# Where to stop the frequency sum for the 1 mm sheet

Hi Leilani,

Use $n=10$ for the 1 mm run: stop the sum at $\omega_D/2^{10}$, where $\omega_D$ is the top of the spectrum. The model is our classical graphene-like sheet with in-plane vibrations only. The crystal scatters them at a rate $\propto\omega^2$, and the boundary adds $v/L$ (sound speed over sample size). The sum runs downward from $\omega_D$, and each dotted line marks $\omega_c$, where the two rates are equal.

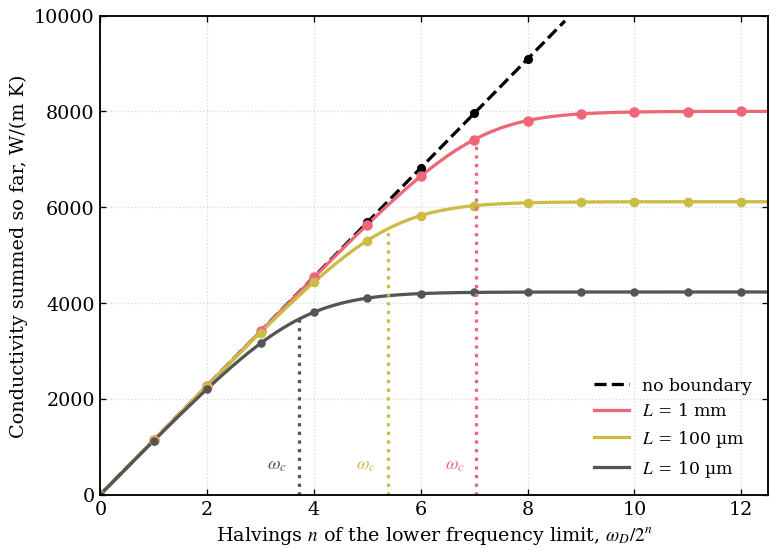

Start with the dashed line. It reaches about 8000 after seven halvings, so each halving adds about 1140 W/(m K), and this never tapers off. Without a boundary, your stopping point would set the answer.

With a boundary, compare the top of each dotted line with the plateau of the same colour. The gap is the same for all three sizes: half a dashed-line step, or 570 W/(m K). That is what you lose by stopping at $\omega_c$. If you go $k$ halvings further, the part still missing is

$$570\,\log_2(1+4^{-k})\ \text{W/(m K)},$$

which is about 50 for $k=2$ and 13 for $k=3$. Three halvings past the salmon dotted line bring you to $n=10$.

The two settings do different jobs. $L$ sets the height of the plateau, while $n$ only has to be large enough to reach it. Please don't carry one small $n$ through a size scan: at $n=5$ the salmon and yellow points nearly agree, and most of the size effect between them is lost.

For other sizes, $\omega_c\propto1/\sqrt L$, so a tenfold larger sample needs $\tfrac12\log_2 10\approx1.7$ more halvings, the spacing of the dotted lines. For 1 cm, take $n=12$.

This converges the model, not real graphene, where out-of-plane vibrations can stop the growth with size much earlier.

Best,
Matteo